# Solution key: the first-order self-energy behind time-dependent Hartree–Fock

**Problem.** The self-energy $\Sigma=iGv$ turns the Bethe–Salpeter equation into time-dependent Hartree–Fock (TDHF). Locate the step at which the truncation of $\Sigma$ at first order in $v$ enters. Derive the first correction to the singlet 1s → 2p excitation energy when the truncation is dropped, and evaluate it for a four-orbital model of H⁻.

**Conventions.** Atomic units are used. A label $1$ stands for position, spin and time, $1^+$ has an infinitesimally later time, and repeated internal labels are integrated. $G(1,2)=-i\langle T\psi(1)\psi^\dagger(2)\rangle$ and $v(1,2)=\delta(t_1-t_2)/|\mathbf r_1-\mathbf r_2|$. $\Sigma$ excludes the Hartree potential $V_H$. Orbitals $i,j$ are occupied, $a,b$ are empty, and
$$(pq|rs)=\int \phi_p^*(x)\phi_q(x)\,\frac{1}{|\mathbf r-\mathbf r'|}\,\phi_r^*(x')\phi_s(x')\,dx\,dx' .$$

## (a) Where the assumption enters

Let $M(3,3')=V_H(3)\delta(3,3')+\Sigma(3,3')$. Varying the Dyson equation with an external potential $U$ gives
$$\delta G(1,1')=G(1,3)\,[\delta U(3,3')+\delta M(3,3')]\,G(3',1'),\qquad \delta M(3,3')=\Xi(3,3';4,4')\,\delta G(4,4'),$$
with $\Xi=\delta M/\delta G$. The choice of $\Sigma[G]$ fixes $\Xi$.

**Hartree limit, $\Sigma=0$.** From $V_H(3)=-i\,v(3,4)G(4,4^+)$ the kernel is $-iv$, taken between equal-point pairs. For a local $\delta U$, the density change $\delta n(1)=-i\,\delta G(1,1^+)$ obeys $\delta n=\chi_0(\delta U+v\,\delta n)$ with $\chi_0(1,2)=-iG(1,2)G(2,1^+)$. Hence
$$\chi=\chi_0+\chi_0v\chi .$$

**Hartree–Fock limit, $\Sigma(3,3')=iG(3,3')v(3^+,3')$.** The kernel gains the term $i\,\delta(3,4)\delta(3',4')v(3^+,3')$. Both terms are instantaneous, so the equation closes for the equal-time density matrix $\delta\rho$:
$$\delta M_{pq}=\sum_{rs}\left[(pq|sr)-(pr|sq)\right]\delta\rho_{rs}.$$
With $X_{ia}=\delta\rho_{ai}$ and $Y_{ia}=\delta\rho_{ia}$, the free oscillations satisfy
$$\omega X=AX+BY,\qquad -\omega Y=B^*X+A^*Y,$$
$$A_{ia,jb}=(\varepsilon_a-\varepsilon_i)\delta_{ij}\delta_{ab}+(ai|jb)-(ab|ji),\qquad B_{ia,jb}=(ai|bj)-(aj|bi),$$
in spin orbitals.

The assumption is the choice $\Sigma=iGv$. It acts twice: it fixes the orbital energies in $G$, and it fixes the kernel. The next term, $\Sigma^{(2)}[G]$, has two interaction lines and enters in both places.

## (b) The model and its TDHF energy

The model has one s orbital, doubly occupied, and three real p orbitals $p_x,p_y,p_z$. By symmetry the s orbital is the Hartree–Fock orbital of this basis. Define
$$\gamma=(ss|p_zp_z),\quad \kappa=(sp_z|sp_z),\quad \Delta=\varepsilon_p-\varepsilon_s ,$$
with spatial orbitals in the integrals. In the singlet combination of the two spin channels,
$$A=\Delta+2\kappa-\gamma,\qquad B=2\kappa-\kappa=\kappa,\qquad \Omega_{\rm TDHF}=\sqrt{A^2-B^2}.$$

To count orders, write $H(\lambda)=F+\lambda(H-F)$, where $F$ is the sum of the one-electron Fock operators. The physical Hamiltonian is $H(1)$. The Fock operator that belongs to $H(\lambda)$ and the $s^2$ determinant is again $F$, so $\Delta$ does not depend on $\lambda$, while each interaction integral carries one factor $\lambda$. For $\Delta>0$,
$$\Omega_{\rm TDHF}(\lambda)=\Delta+\lambda(2\kappa-\gamma)-\lambda^2\frac{\kappa^2}{2\Delta}+O(\lambda^3).$$

## (c) The first correction

**Orbital energies.** In spin orbitals, with $\langle pq||rs\rangle=(pr|qs)-(ps|qr)$, the second-order self-energy is
$$\Sigma^{(2)}_{qq}(\omega)=\frac12\sum_{iab}\frac{|\langle qi||ab\rangle|^2}{\omega+\varepsilon_i-\varepsilon_a-\varepsilon_b}+\frac12\sum_{ija}\frac{|\langle qa||ij\rangle|^2}{\omega+\varepsilon_a-\varepsilon_i-\varepsilon_j}.$$
An integral with an odd number of p orbitals vanishes by parity.

- For $q=s$ the first sum remains. The partner $i$ is the s orbital of opposite spin, and $a,b$ are the two spins of one p orbital. Two orderings and three p orbitals give
$$\Sigma^{(2)}_{ss}(\varepsilon_s)=-\frac{3\kappa^2}{2\Delta}.$$
- For $q=p_z$ the second sum remains, with $a$ the $p_z$ orbital of opposite spin:
$$\Sigma^{(2)}_{pp}(\varepsilon_p)=+\frac{\kappa^2}{2\Delta}.$$

The gap between the poles of $G$ thus widens by $4\kappa^2/(2\Delta)$ at order $\lambda^2$.

**Kernel.** $\delta\Sigma^{(2)}/\delta G$ has two interaction vertices joined by two internal lines. Consider its matrix element in the block $A$, where an s hole and a p particle enter and leave. Diagrams that separate the entering pair from the leaving pair are already generated by iterating the first-order kernel. Two classes remain.

1. One vertex carries the entering and leaving p lines, the other the two s lines. The internal lines form a particle–hole pair, one p and one s. Each vertex then has an odd number of p lines and vanishes.
2. One vertex carries the entering p line and the s line of the leaving pair, the other carries the remaining two. The internal lines run in the same time direction, so they are both p or both s. Each vertex again has an odd number of p lines and vanishes.

The second-order kernel therefore adds nothing to $A$. In $B$ it may add a term of order $\lambda^2$, but $B$ enters $\Omega$ through its square, so this term acts at order $\lambda^3$ or higher. Changes of spectral weight in $G$ are of order $\lambda^2$ and meet a further interaction, so they too are beyond second order.

**Result.** The first correction to the TDHF excitation energy, at $\lambda=1$, is
$$\boxed{\;\delta\Omega=\Sigma^{(2)}_{pp}(\varepsilon_p)-\Sigma^{(2)}_{ss}(\varepsilon_s)=\frac{2\kappa^2}{\Delta}\;}$$
It is positive for $\Delta>0$.

## (d) Independent check from the two-electron states

The singlet that is odd in $z$ and even in $x$ and $y$ has one configuration in this basis, $s\,p_z$. Its energy relative to the $s^2$ configuration is $\Delta+\lambda(2\kappa-\gamma)$, with no second-order term.

The ground state mixes $s^2$ with $p_x^2$, $p_y^2$ and $p_z^2$. Each coupling is $\lambda\kappa$ and each zeroth-order denominator is $2\Delta$, so the ground state is lowered by $3\lambda^2\kappa^2/(2\Delta)$. Hence
$$\Omega(\lambda)=\Delta+\lambda(2\kappa-\gamma)+\lambda^2\frac{3\kappa^2}{2\Delta}+O(\lambda^3).$$
Subtracting the TDHF expansion leaves $4\kappa^2/(2\Delta)=2\kappa^2/\Delta$, in agreement with (c). The second-order term of TDHF has the opposite sign to that of the full model.

## (e) Size for H⁻

The radial forms are $e^{-\zeta r}$ for s and $r\,e^{-\eta r}$ for p, with nuclear charge $Z=1$. Minimising the $s^2$ energy $\zeta^2-2Z\zeta+\tfrac58\zeta$ gives $\zeta=Z-\tfrac5{16}=$ 0.6875. The p exponent is an assumed parameter, $\eta=$ 0.5. The results below are those of this model.

With $\beta=\zeta+\eta$, the radial integrals give
$$\gamma=\frac{\eta}{2}-\frac{\eta^5}{2\beta^4}-\frac{\zeta\eta^5}{\beta^5},\qquad \kappa=\frac{28\,\zeta^3\eta^5}{3\,\beta^7},$$
$$\varepsilon_s=\frac{\zeta^2}{2}-Z\zeta+\frac58\zeta,\qquad \varepsilon_p=\frac{\eta^2}{2}-\frac{Z\eta}{2}+2\gamma-\kappa .$$

| Quantity | Value (hartree) |
|---|---|
| $\gamma$ | 0.233 |
| $\kappa$ | 0.0285 |
| $\varepsilon_s$ | −0.0215 |
| $\varepsilon_p$ | 0.313 |
| $\Delta$ | 0.334 |

The TDHF energy is 4.23 eV. The first correction $2\kappa^2/\Delta$ is 0.132 eV, or 3.12 percent of the TDHF energy.

**Comparison with full diagonalisation at $\lambda=1$.** The symmetric combination of the three $p^2$ configurations couples to $s^2$ with strength $\sqrt3\,\kappa$. The p–p Slater integrals are $F^0=93\eta/256$ and $F^2=45\eta/256$, so this combination lies above $s^2$ by
$$D=\eta^2-Z\eta+F^0+\frac25F^2-\left(\zeta^2-2Z\zeta+\frac58\zeta\right).$$
The lower root of the two-state problem gives
$$\Omega=\Delta+2\kappa-\gamma-\frac D2+\sqrt{\frac{D^2}{4}+3\kappa^2},$$
or 4.45 eV. The full difference from TDHF is 0.219 eV. The first correction has the same sign and supplies 60.3 percent of it; the remainder is of third and higher order in $\lambda$.

The full difference from TDHF and the first correction start out together at small $\lambda$, and the full difference then rises faster. Plotted are $\Omega(\lambda)-\Omega_{\rm TDHF}(\lambda)$ from diagonalising $H(\lambda)$ and the second-order term $2\lambda^2\kappa^2/\Delta$, with $Z=1$, $\zeta=$ 0.6875 and $\eta=$ 0.5 held fixed. The gap between the curves is the contribution of third and higher order, which is largest at the physical value $\lambda=1$.

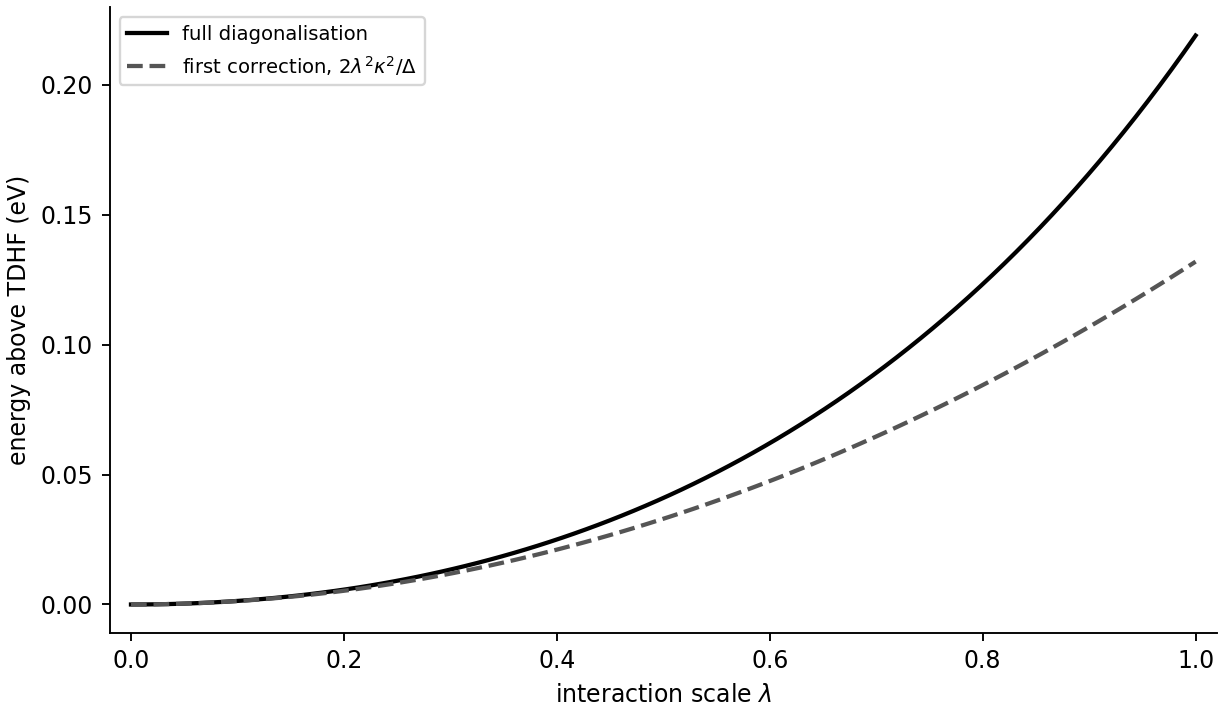

**Reading of the level.** The TDHF energy exceeds $-\varepsilon_s=$ 0.585 eV, the electron-removal energy in Hartree–Fock theory with frozen orbitals. The computed 1s → 2p level is therefore read as a level of the finite basis, and the calculation does not establish a bound excited state of H⁻.

**Answer.** Truncating $\Sigma$ at first order omits a widening of the s–p gap by $2\kappa^2/\Delta$. In this model parity removes the second-order kernel from the same order, so the leading correction comes entirely from the orbital energies.